# Four changes to a strained SiGe layer

Dear colleague,

Your Si$_{1-x}$Ge$_x$ layer on Si(001) has $x=$ 0.1 and a thickness $h=$ 500 nm. Suppose that it is still fully strained and that one threading arm crosses it. How do the excess stress on this arm and the equilibrium critical thickness respond when one of the following is changed and the rest is held?

- **(a)** The thickness is doubled, with the layer still fully strained.
- **(b)** The germanium fraction is halved.
- **(c)** The shear modulus of layer and substrate falls by one tenth, at fixed Poisson ratio.
- **(d)** The core parameter $\alpha$ in the line energy is doubled.

## The force balance

I take layer and substrate as one isotropic elastic medium with shear modulus $G$ and Poisson ratio $\nu$. Friction, surface steps and other dislocations are left out of the balance. The layer is compressed; $\varepsilon$ and $\sigma_m$ denote the magnitudes of its in-plane strain and stress. With a stress-free surface, Hooke's law gives

$$\sigma_m=\frac{2G(1+\nu)}{1-\nu}\,\varepsilon .$$

When the arm glides forward by a unit length, it leaves a unit length of misfit dislocation at the interface. Let this line run along $[110]$, with glide plane $(1\bar11)$ and Burgers vector along $[011]$, of length $b$. Two angles matter: $\beta$ lies between the Burgers vector and the line, and $\lambda$ between the Burgers vector and the in-interface normal to the line. The sense of that normal is chosen so that $\cos\lambda>0$. Here $\cos\beta=\cos\lambda=1/2$.

If the glide plane is inclined to the interface by $\theta$, the swept strip has width $h/\sin\theta$, and the resolved shear stress on it is $\sigma_m\cos\lambda\sin\theta$. The inclination cancels, so the layer stress does the work

$$W=\sigma_m\,b\,h\cos\lambda$$

per unit length, for the sign of Burgers vector that relieves the layer.

The new line costs energy. Its screw part $b\cos\beta$ and edge part $b\sin\beta$ contribute separately. Half the work of their tractions on a cut from radius $b/\alpha$ to $h$ is

$$E=\frac12\int_{b/\alpha}^{h}\frac{Gb^2}{2\pi r}\left(\cos^2\beta+\frac{\sin^2\beta}{1-\nu}\right)dr
=\frac{Gb^2(1-\nu\cos^2\beta)}{4\pi(1-\nu)}\ln\frac{\alpha h}{b}.$$

The parameter $\alpha$ stands for the core energy and for the surface correction to the outer cutoff.

The net force on the arm is $W-E$ per unit advance. I define the excess stress $s_{exc}$ as the biaxial stress that would exert this net force by itself, so I divide by $bh\cos\lambda$:

$$s_{exc}=\sigma_m-\frac{K}{h}\ln\frac{\alpha h}{b},\qquad
K=\frac{Gb(1-\nu\cos^2\beta)}{4\pi(1-\nu)\cos\lambda}.$$

I call the subtracted term the line term, $T$. Its slope is

$$\frac{dT}{dh}=-\frac{K}{h^2}\left(\ln\frac{\alpha h}{b}-1\right),$$

so $T$ falls with thickness once $h>\mathrm{e}\,b/\alpha$. The zero of $s_{exc}$ on this branch is the equilibrium critical thickness $h_c$. Below it, on the same branch, the arm is driven back; above it, the arm is driven to lay down misfit line.

With $L=K/\sigma_m$ and $h_c=Ly$, the zero obeys

$$y=\ln\frac{\alpha L y}{b},\quad y>1,\qquad
L=\frac{b(1-\nu\cos^2\beta)}{8\pi(1+\nu)\,\varepsilon\cos\lambda}.$$

A root with $y>1$ exists when $\alpha L/b>\mathrm{e}$.

## Prediction by reasoning

**(a) Thicker layer: $s_{exc}$ rises.** The layer stress is unchanged, while the line cost is shared over a greater height. Doubling $h$ would halve $T$ if the logarithm stayed fixed. The logarithm grows, so the gain is less than $T/2$. The critical thickness does not change, because the actual thickness does not enter its equation.

**(b) Less germanium: $s_{exc}$ falls by more than half.** I take $\varepsilon=fx$, with $f$ fixed. The layer stress then halves, but the line term stays. Since $s_{exc}$ is smaller than $\sigma_m$, a loss of $\sigma_m/2$ is more than half of $s_{exc}$. The critical thickness more than doubles: $L$ doubles, and the logarithm at the new, larger $h_c$ is larger too.

**(c) Softer crystal: $s_{exc}$ falls by one tenth.** A softer crystal makes the misfit line cheaper, but it lowers the layer stress in the same proportion. Both terms carry one factor $G$, so their difference does as well. The ratio $L$ contains no $G$, and $h_c$ stays where it was.

**(d) Larger core parameter: $s_{exc}$ falls.** The logarithm gains $\ln 2$, whatever the thickness. This raises the cost of the line and moves $h_c$ upward. In $s_{exc}$ the added cost is divided by $h$.

## Prediction by calculation

The four changes follow from the formula for $s_{exc}$:

$$\Delta_a=\frac{K}{2h}\ln\frac{\alpha h}{2b},\qquad
\Delta_b=-\frac{\sigma_m}{2},\qquad
\Delta_c=-\frac{s_{exc}}{10},\qquad
\Delta_d=-\frac{K\ln2}{h}.$$

For the first, subtract the line term at $2h$ from that at $h$:

$$\frac{K}{h}\left[\ln\frac{\alpha h}{b}-\frac12\ln\frac{2\alpha h}{b}\right]
=\frac{K}{2h}\ln\frac{\alpha h}{2b}.$$

For numbers I use a model layer. Its elastic constants are assumed equal to those of silicon, with compiled values $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018). The Voigt averages are

$$G=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
\nu=\frac{C_{11}+4C_{12}-2C_{44}}{4C_{11}+6C_{12}+2C_{44}},$$

which give $G=$ 68.0 GPa and $\nu=$ 0.218. I further assume $f=$ 0.04, $b=$ 0.38 nm and $\alpha=$ 4. These three values are held except where a change names them.

The starting layer then has $\sigma_m=$ 847 MPa and $T=$ 85.2 MPa. The results are:

| Case | $s_{exc}$ (MPa) | Change in $s_{exc}$ (MPa) | $h_c$ (nm) |
|---|---:|---:|---:|
| Starting layer | 762 | 0 | 34.6 |
| (a) $h$ doubled | 801 | 39.2 | 34.6 |
| (b) $x$ halved | 338 | −424 | 78.9 |
| (c) $G$ lowered by 1/10 | 686 | −76.2 | 34.6 |
| (d) $\alpha$ doubled | 755 | −6.90 | 39.5 |

The signs agree with the reasoning. Halving the germanium fraction removes 55.6 % of the excess stress and multiplies the critical thickness by 2.28. Doubling the thickness adds 5.14 % to the excess stress. Doubling $\alpha$ removes 0.905 % of it, yet raises the critical thickness by 14.0 %.

The last two columns thus answer different questions. At your thickness, $s_{exc}$ is mostly layer stress, so an altered line energy moves it little. At $h_c$ the two terms are equal, and the same alteration shifts the balance point visibly.

Halving $x$ and doubling $\alpha$ both move the zero of $s_{exc}$ to a larger thickness, but at your 500 nm the first lowers the excess stress far more than the second; lowering $G$ leaves the zero in place. The curves show $s_{exc}$ against $h$ for the starting layer and for changes (b), (c) and (d). Apart from the change named on each curve, $x=$ 0.1, $\alpha=$ 4 and the model values of $G$, $\nu$, $f$ and $b$ are held fixed.

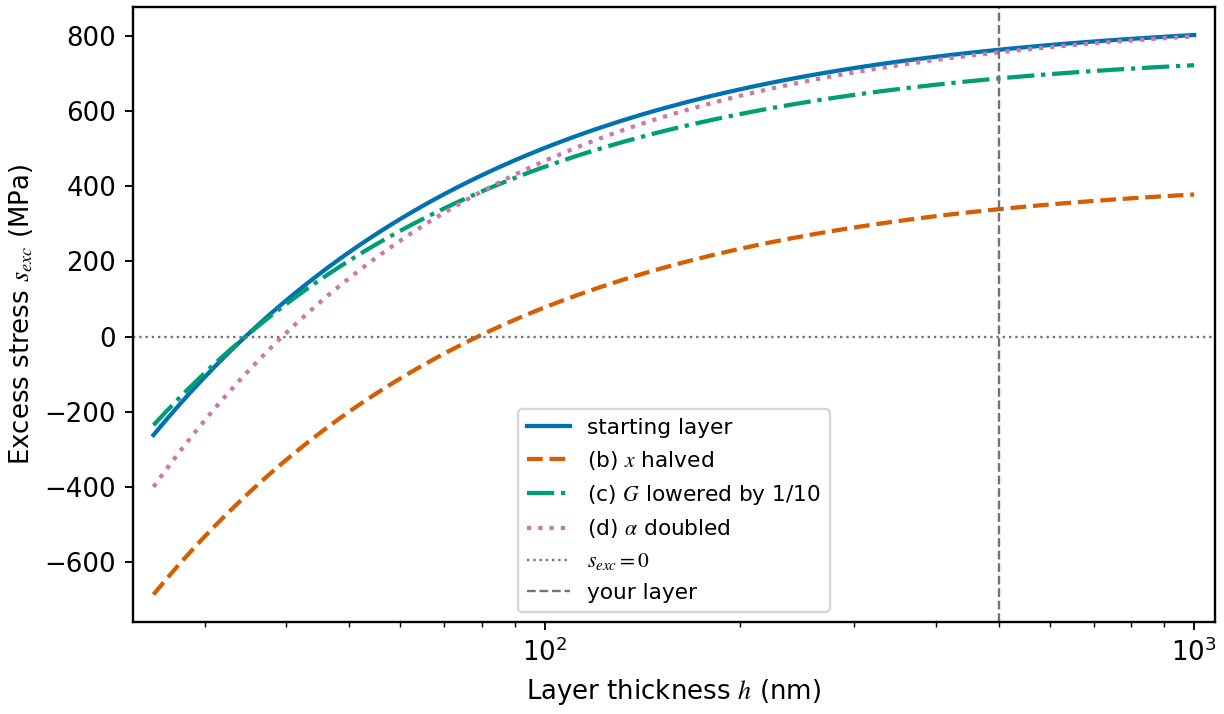

Cases (b) and (d) are also linked. Halving $\varepsilon$ doubles $L$; doubling $\alpha$ leaves $L$ alone. Both turn the equation for $y$ into $y=\ln(2\alpha Ly/b)$, with the original $L$ and $\alpha$. Their roots $y$ therefore coincide, and the critical thickness in (b) is twice that in (d).

If you want to weaken the drive on the arm in this model layer, the germanium fraction is the strongest of the four parameters for the changes compared here.